1. Premises

I consider an infinite chain of identical lossless resonators, with one mode of frequency ω₀ per cell and nearest-neighbour hopping J > 0. I set ħ = 1, so energies are angular frequencies, and I measure distances in cells. An emitter with transition frequency ωₐ couples to cell 0 with strength g > 0. I take the coupling in rotating-wave form, so that the number of excitations is conserved. Subtracting ω₀ times this number leaves

H = −J Σₙ (aₙ†aₙ₊₁ + aₙ₊₁†aₙ) + δ σ₊σ₋ + g(σ₊a₀ + σ₋a₀†).   (1)

Here δ = ωₐ − ω₀, aₙ annihilates a photon in cell n, and σ₊ raises the emitter from |↓⟩ to |↑⟩. I work with one excitation. The higher levels of a transmon carry two or more excitations, so they do not enter this sector. These premises are the range of validity of everything below.

Without the emitter, a plane wave exp(ikn) has energy −2J cos k, and the band covers −2J ≤ E ≤ 2J. By a bound state I mean a normalisable eigenstate of (1).

2. The photon cloud

I write the state as

|ψ⟩ = c |↑, vac⟩ + Σₙ φₙ aₙ†|↓, vac⟩.

Projecting H|ψ⟩ = E|ψ⟩ on the emitter and on cell n gives

(E − δ)c = gφ₀,   (2)

Eφₙ + J(φₙ₊₁ + φₙ₋₁) = gc for n = 0, and 0 for n ≠ 0.   (3)

Away from the emitter, (3) is solved by powers zⁿ with E = −J(z + 1/z). The two roots have product 1. For |E| ≤ 2J both lie on the unit circle and no solution decays, so normalisability forces every φₙ to vanish. Equation (3) at n = 0 then gives c = 0. A single emitter therefore has no bound state in the band.

For |E| > 2J the roots are real, and one of them has modulus below 1. With s = sign(E) I write that root as z = −s exp(−1/λ), where λ > 0. Inserting it in E = −J(z + 1/z) gives

|E| = 2J cosh(1/λ), or 1/λ = arccosh(|E|/2J).   (4)

The solution that decays on both sides is φₙ = φ₀ z^|n|. Thus λ is the decay length of the amplitude. The cloud has one sign throughout below the band and alternates from cell to cell above it.

At n = 0, equation (3) reads (E + 2Jz)φ₀ = gc. By (4),

E + 2Jz = 2Js[cosh(1/λ) − exp(−1/λ)] = 2Js sinh(1/λ) = s√(E² − 4J²).

Hence φₙ = gc G(n, E), where

G(n, E) = s (−s)^|n| exp(−|n|/λ) / √(E² − 4J²)   (5)

is the decaying response of the chain to a unit source in cell 0.

3. The energy equation

Putting φ₀ = gc G(0, E) into (2) and cancelling c, I obtain

E − δ = g² sign(E) / √(E² − 4J²).   (6)

To count the roots I define F(E) = E − δ − g²G(0, E). On both sides of the band its derivative is

F′(E) = 1 + g²|E| / (E² − 4J²)^(3/2) > 0.   (7)

As E rises from 2J to +∞, F rises from −∞ to +∞. It does the same as E rises from −∞ to −2J. For every δ and every g > 0 there is therefore one bound state above the band and one below it. The divergence of G(0, E) at the edges is what secures these roots at arbitrarily weak coupling.

4. The atomic weight

The norm of the cloud follows from a geometric series:

Σₙ exp(−2|n|/λ) = coth(1/λ) = |E| / √(E² − 4J²).

With (5), the condition |c|² + Σₙ|φₙ|² = 1 fixes the probability P = |c|² of finding the emitter excited:

P = 1 / [1 + g²|E| / (E² − 4J²)^(3/2)] = 1/F′(E).   (8)

The photon carries the remaining weight 1 − P.

5. The emitter tuned to an edge

I now set δ = 2Js and follow the bound state beyond that same edge. I write E = s(2J + b), which defines the binding energy b > 0. Then E − δ = sb and E² − 4J² = b(4J + b), so (6) becomes

b √(b(4J + b)) = g², or b³(4J + b) = g⁴.   (9)

I introduce

b₀ = (g⁴/4J)^(1/3) and η = b₀/4J = (g/4J)^(4/3).

Equation (9) is then b = b₀(1 + b/4J)^(−1/3). This shows that b < b₀, and using that inequality on the right-hand side gives

b₀(1 + η)^(−1/3) < b < b₀.   (10)

Expanding for small η, I find b = b₀[1 − η/3 + O(η²)]. The binding therefore tends to (g⁴/4J)^(1/3) in the limit g/J → 0.

For the weight I use (9) in the form g²/√(E² − 4J²) = b. The second term in the bracket of (8) reduces to (2J + b)/(4J + b), and so

P = (4J + b)/(6J + 2b) = 2/3 − b/(18J + 6b).   (11)

The atomic weight lies below 2/3 and tends to 2/3 in the same limit, leaving 1/3 in the photon.

For the length, (4) gives cosh(1/λ) = 1 + b/2J. At small b/J this means 1/λ² ≈ b/J, and with b ≈ b₀,

λ ≈ (2J²/g²)^(1/3).   (12)

As the coupling weakens, the cloud spreads without limit while its share of the excitation stays finite.

6. Two emitters

I place two identical emitters in cells 0 and d ≥ 1, with amplitudes c₁ and c₂, and look for states outside the band. The photon equation is linear and now has two sources, so

φₙ = g[c₁G(n, E) + c₂G(n − d, E)].

The two emitter equations become

(E − δ)c₁ = g²[G(0, E)c₁ + G(d, E)c₂],
(E − δ)c₂ = g²[G(d, E)c₁ + G(0, E)c₂].

Their sum and difference separate the states with c₂ = ±c₁, whose energies E₊ and E₋ obey

F(E) = ±g²G(d, E).   (13)

I first check that both roots exist on a given side s. With y = exp(−1/λ), which runs from 0 to 1, and τ = ±(−s)^d, equation (13) multiplied by s reads

J(y + 1/y) − sδ = (g²/J) y(1 + τy^d)/(1 − y²).

The left side falls from +∞ to 2J − sδ. For τ = +1 the right side rises from 0 to +∞, so there is one root. For τ = −1 it equals (g²/J)[y/(1 + y)](1 + y + … + y^(d−1)), which rises from 0 to g²d/2J. This second root exists if and only if

g²d/2J > 2J − sδ.   (14)

The condition holds for every d at edge tuning, and for large enough d at any δ.

Next I take d large at fixed g, J and δ. Let E₁ be the one-emitter root of (6) on this side, and let P and λ be evaluated there. The right side of (13) tends to zero near E₁, where F has a simple zero, so both roots approach E₁. Setting E = E₁ + ε and using F′(E₁) = 1/P, I get

ε/P + O(ε²) = ±g²G(d, E₁)[1 + O(dε)].

The factor d in the remainder comes from differentiating exp(−d/λ) with respect to energy. Solving for ε, and replacing g²G(0, E₁) by E₁ − δ according to (6), gives

E± = E₁ ± U + O(d exp(−2d/λ)),
U = P (E₁ − δ)(−s)^d exp(−d/λ).   (15)

To leading order these are the eigenvalues of two degenerate levels E₁ joined by a matrix element U. The dressed emitters thus exchange their excitation with a strength that decays as exp(−d/λ), over the length of the one-emitter cloud. Below the band U is negative, and above it U alternates in sign with d.

At edge tuning, |U| = Pb exp(−d/λ), and the prefactor approaches (2/3)b₀ for small g/J. For an emitter held at fixed δ beyond the edge on this side, sδ > 2J, equations (6) and (8) give E₁ → δ and P → 1 as g → 0, so that the ratio of U to g²G(d, δ) tends to 1 at fixed d.

The sum and the difference of the two normalised eigenstates are concentrated, for d ≫ λ, on one emitter or the other. The relative phase of the eigenstates advances by π, and the excitation changes emitter, in the time

T = π/|E₊ − E₋|.   (16)

7. Transmons in a stepped-impedance line

To fix J for the illustration, I take an ideal lossless transmission line whose cell has two sections with impedance ratio r > 1. At ω₀ one section is half a wavelength long and the other a quarter. Their phase lengths are 2θ and θ, with θ = πω/2ω₀.

A section of impedance Z and phase length θ transfers voltage and current by the matrix with rows (cos θ, iZ sin θ) and (i sin θ/Z, cos θ). The product for one cell has unit determinant, so by Bloch's theorem half its trace is cos q, with q the phase per cell:

cos q = cos 2θ cos θ − ½(r + 1/r) sin 2θ sin θ.

Writing θ = π/2 + ξ, so that ω − ω₀ = 2ω₀ξ/π, I find

cos q = (1 + r + 1/r) sin ξ − (2 + r + 1/r) sin³ξ.

The right side rises monotonically from −1 to 1 as sin ξ goes from −1/(1 + r) to 1/(1 + r). This interval is the pass band centred on ω₀. Within it the cubic term is at most 1/(1 + r + r²) of the linear term. For large r, ξ is small too, and ω − ω₀ becomes proportional to cos q, which is −cos k with k = q − π. I therefore adopt as my model the chain (1) with the same centre and edges as this band:

J = (ω₀/π) arcsin[1/(1 + r)].   (17)

I assume the round values ω₀/2π = 6 GHz and r = 5, and I assume that each transmon couples to one cell with g/2π = 100 MHz. The results belong to this model. Equation (17) gives J/2π = 320 MHz, so g/J = 0.313. I tune the transmons to the upper edge, at ωₐ/2π = 6.640 GHz.

For one transmon, the root of (9) is b/2π = 42.3 MHz, slightly below the limiting value b₀/2π = 42.8 MHz. The bound state lies in the gap at 6.682 GHz. Its atomic weight from (11) is P = 0.660. Its localisation length from (4) is λ = 2.76 cells, against 2.73 cells from (12).

With a second transmon d = 8 cells away, (15) gives U/2π = 1.55 MHz. Solving (13) without expansion gives (E₊ − E₋)/4π = 1.55 MHz for the same half-splitting. By (16), the excitation passes from one dressed transmon to the other in T = 161 ns.

The binding energies of the two states above the band are plotted against the separation d, for edge tuning with g/2π = 100 MHz and J/2π = 320 MHz; only integer d is physical, and the curves join these values at fixed τ. At large d the roots of (13) follow the approximation b ± |U| from (15) and close in on the one-transmon value over the length λ = 2.76 cells. When d is comparable to λ or smaller, the clouds overlap strongly and both roots fall below this approximation, the lower one by more.

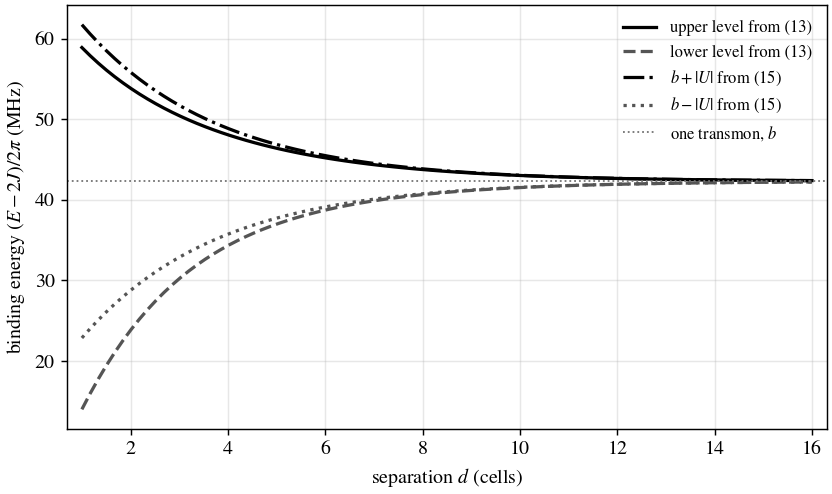

